# Emission from accumulated Ge through Al₂O₃: which prefactor, and can I get both the barrier height and the tunnelling mass?

## Question

I am modelling tunnel injection in a memory cell. An n-type germanium channel lies under 10 nm of Al₂O₃ and is driven into accumulation by a positive gate. These readings of current density $J$ against oxide field $F$ are made up for the exercise and rounded to two figures:

| Reading | $F$ (MV/cm) | $J$ (A/cm²) |
|---|---|---|
| A | 3.0 | 1.5 × 10⁻⁹ |
| B | 4.0 | 3.2 × 10⁻⁴ |
| C | 5.0 | 0.46 |

Each current has an independent relative standard error $\sigma$ of 5%. For Ge I take the compiled static dielectric constant 16.2 (Ioffe Institute). I assume a dielectric constant of 8 for the oxide film, and a mass $m_z$ of 0.12 $m_e$ for electron motion normal to the interface.

I want the barrier height $\Phi$ and the oxide tunnelling mass $m_{ox}$. In the Fowler–Nordheim law, the slope of $\ln(J/F^2)$ against $1/F$ fixes the single product $m_{ox}^{1/2}\Phi^{3/2}$. But my electrons sit in a quantised layer. What replaces the $F^2$? Can I separate the two parameters, and how do the errors carry through?

## Answer

For one triangular-well subband, with a WKB transmission of unit prefactor, the prefactor of the current goes as $F^{5/3}$. The subband also rises with the field, which lowers the barrier by a calculable amount and lets you separate $\Phi$ from $m_{ox}$.

### Premises

Let $q>0$ be the elementary charge, $F$ and $F_s$ the field magnitudes in oxide and germanium, and $\varepsilon_{ox}$, $\varepsilon_s$ the absolute permittivities. Energies are measured from the Ge conduction-band edge at the interface, where the oxide band edge lies at $\Phi$. The model is this:

1. There is no oxide or interface charge, and all the induced electrons occupy the lowest subband.
2. The well is triangular, with the surface field $F_s$ as its slope. The oxide counts as a hard wall when the level is calculated. Bands are parabolic.
3. Each electron escapes at the rate $fT$, where $f$ is the flux it sends against the wall. The transmission $T$ is the WKB exponential with unit prefactor, evaluated at the subband edge $E_0$ whatever the in-plane motion.
4. The oxide barrier is triangular, without image lowering, and no current flows back.

Gauss's law then gives the sheet density and the surface field:

$$n_s=\frac{\varepsilon_{ox}F}{q},\qquad F_s=\frac{\varepsilon_{ox}F}{\varepsilon_s}.$$

### Where five-thirds comes from

At depth $z$ in the germanium the potential energy is $qF_sz$. The ground state that vanishes at the wall is

$$\psi\propto \mathrm{Ai}\!\left(\frac{z}{\ell}-a\right),\qquad \ell=\left(\frac{\hbar^2}{2m_zqF_s}\right)^{1/3},\qquad E_0=a\left(\frac{\hbar^2q^2F_s^2}{2m_z}\right)^{1/3},$$

where $-a$ is the first zero of the Airy function, with $a$ = 2.338.

Since $\int_0^\infty \mathrm{Ai}^2(s-a)\,ds=\mathrm{Ai}'(-a)^2$, the normalised state has $\psi'(0)^2=\ell^{-3}=2m_zqF_s/\hbar^2$. Near the wall $\psi\simeq\psi'(0)\sin(kz)/k$, with $\hbar k=\sqrt{2m_zE_0}$. This is a pair of counter-running waves of amplitude $|\psi'(0)|/2k$, and the one heading for the oxide carries the flux

$$f=\frac{\hbar k}{m_z}\,\frac{\psi'(0)^2}{4k^2}=\frac{qF_s}{2\sqrt{2m_zE_0}}.$$

This equals the classical bounce frequency, because the force $qF_s$ reverses the momentum $\hbar k$ in a time $2\hbar k/qF_s$.

The current density is $J=qn_sfT=J_0T$, with

$$\boxed{J_0=qn_s\,\frac{qF_s}{2\sqrt{2m_zE_0}}=\frac{\varepsilon_{ox}}{2\sqrt a}\left(\frac{q^2\varepsilon_{ox}^2}{2\hbar m_z\varepsilon_s^2}\right)^{1/3}F^{5/3}}$$

One power of $F$ comes from the charge. The other two-thirds come from $f\propto F/\sqrt{E_0}$, with $E_0\propto F^{2/3}$.

At distance $x$ into the oxide the barrier stands $U-qFx$ above the level, where $U=\Phi-E_0$. It ends at $x_t=U/qF$, which must lie inside the film. Then $T=e^{-\Lambda}$, with

$$\Lambda=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m_{ox}(U-qFx)}\,dx=\frac{4\sqrt{2m_{ox}}\,(\Phi-E_0)^{3/2}}{3\hbar qF}.\tag{1}$$

### Inverting the readings

Neither $J_0$ nor $E_0$ contains an unknown, so each reading $i$ supplies a level $E_i=E_0(F_i)$ and an exponent $\Lambda_i=\ln(J_{0,i}/J_i)$. Raising (1) to the power $2/3$ gives a straight line in $E_i$:

$$Y_i\equiv\left(\frac{9\hbar^2q^2F_i^2\Lambda_i^2}{32m_e}\right)^{1/3}=\left(\frac{m_{ox}}{m_e}\right)^{1/3}(\Phi-E_i).$$

| Reading | $E_i$ (eV) | $J_0$ (A/cm²) | $\Lambda_i$ | $Y_i$ (eV) |
|---|---|---|---|---|
| A | 0.4466 | 2.02 × 10⁸ | 39.44 | 1.4423 |
| B | 0.5410 | 3.26 × 10⁸ | 27.65 | 1.3788 |
| C | 0.6278 | 4.72 × 10⁸ | 20.75 | 1.3213 |

Draw the line through A and C, and keep B as a check. With $\Delta=E_C-E_A$,

$$\Phi=\frac{Y_AE_C-Y_CE_A}{Y_A-Y_C},\qquad \frac{m_{ox}}{m_e}=\left(\frac{Y_A-Y_C}{\Delta}\right)^3.$$

The result is $\Phi$ = **2.61 eV** and $m_{ox}$ = **0.30** $m_e$. Both rest on the assumed $m_z$ and $\varepsilon_{ox}$, so they are parameters of this model rather than properties of the real interface.

Drawing the line through A and C separates the two parameters, as the plot of $Y$ against the subband level shows for $m_z$ = 0.12 $m_e$ and an oxide dielectric constant of 8: the slope is $-(m_{ox}/m_e)^{1/3}$, and the line reaches zero at $\Phi$. The readings span only 0.181 eV, while the intercept lies 1.98 eV beyond C. The barrier height thus comes from an extrapolation over about 11 times the range of the data, so a small tilt of the line shifts both $\Phi$ and $m_{ox}$.

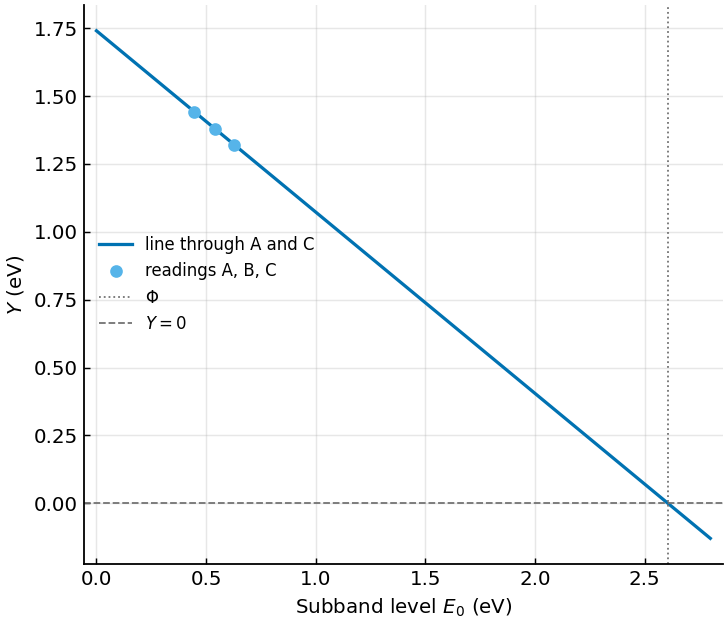

They predict 3.16 × 10⁻⁴ A/cm² at B, which is within one standard error of the reading. The longest tunnelling distance, at A, is 7.20 nm. It is shorter than the film, as premise 4 requires.

### How errors carry through

Vary the logarithm of (1) and set it equal to the variation on the data side, $\delta\Lambda/\Lambda=(\delta\ln J_0-\delta\ln J)/\Lambda$. At fixed $\varepsilon_s$ the scalings are

$$J_0\propto(\varepsilon_{ox}F)^{5/3}m_z^{-1/3},\qquad E_0\propto(\varepsilon_{ox}F)^{2/3}m_z^{-1/3}.$$

Collecting the unknowns on the left gives, to first order,

$$\frac12\,\delta\ln m_{ox}+\frac{3\,\delta\Phi}{2U_i}=r_i,\tag{2}$$

where $U_i=\Phi-E_i$ and

$$r_i=-\frac{\delta\ln J_i}{\Lambda_i}+\delta\ln F_i+\left(\frac{E_i}{U_i}+\frac{5}{3\Lambda_i}\right)\delta\ln(\varepsilon_{ox}F_i)-\left(\frac{E_i}{2U_i}+\frac{1}{3\Lambda_i}\right)\delta\ln m_z.$$

Solve (2) for readings A and C, using $U_A-U_C=\Delta$:

$$\delta\Phi=K\,(r_C-r_A),\qquad \delta\ln m_{ox}=\frac{2\,(U_Ar_A-U_Cr_C)}{\Delta},\qquad K=\frac{2U_AU_C}{3\Delta}.\tag{3}$$

A current error is first divided by $\Lambda_i$ and then amplified by $1/\Delta$. Here the level moves by $\Delta$ = 0.181 eV, so that $K$ = 15.7 eV.

**Random errors.** The independent current errors add in quadrature:

$$\sigma_\Phi=K\sigma\sqrt{\frac1{\Lambda_A^2}+\frac1{\Lambda_C^2}},\qquad \frac{\sigma_m}{m_{ox}}=\frac{2\sigma}{\Delta}\sqrt{\frac{U_A^2}{\Lambda_A^2}+\frac{U_C^2}{\Lambda_C^2}}.$$

These come to 0.043 eV and 6.1%. Averaging the product of the two expressions in (3) gives the correlation coefficient

$$\rho=-\frac{U_A/\Lambda_A^2+U_C/\Lambda_C^2}{\sqrt{\left(\Lambda_A^{-2}+\Lambda_C^{-2}\right)\left(U_A^2/\Lambda_A^2+U_C^2/\Lambda_C^2\right)}},$$

which is -0.9993. A higher barrier thus trades against a lighter mass. By (2), the current errors leave the combination $m_{ox}^{1/2}U_A^{3/2}$ uncertain by $\sigma/\Lambda_A$, or 0.13%.

**Shifts of single inputs.** Equation (3) gives these first-order responses to trial changes:

| Input raised | $\delta\Phi$ (eV) | $\delta m_{ox}/m_{ox}$ (%) |
|---|---|---|
| $J_A$ by 5% | 0.020 | -3.0 |
| $J_C$ by 5% | -0.038 | 5.3 |
| both currents by 5% | -0.018 | 2.2 |
| both fields by 1% | 0.023 | -0.7 |
| $\varepsilon_{ox}$ by 5% | 0.117 | -13.7 |
| $m_z$ by 10% | -0.099 | 11.5 |

Each of the last two changes moves both parameters by more than their random errors. Multiplying the model's $T$ by a constant is equivalent to dividing all currents by it, so the third row also measures the dependence on the unit prefactor in premise 3.

### Do the readings test the exponent?

Replace $J_0$ by $J_0\,(F/F_B)^{1/3}$, an $F^2$ prefactor that agrees with the derived one at B. Keep $E_0(F)$ and repeat the inversion. It now gives $\Phi$ = 2.71 eV and $m_{ox}$ = 0.26 $m_e$, and predicts 3.11 × 10⁻⁴ A/cm² at B, again within one standard error of the reading.

Your three readings therefore do not distinguish $F^{5/3}$ from $F^2$, although the choice moves $\Phi$ by more than $2\sigma_\Phi$. The exponent has to enter the inversion from the model of the emitting layer and of the transmission; under premises 1–4 it is $5/3$.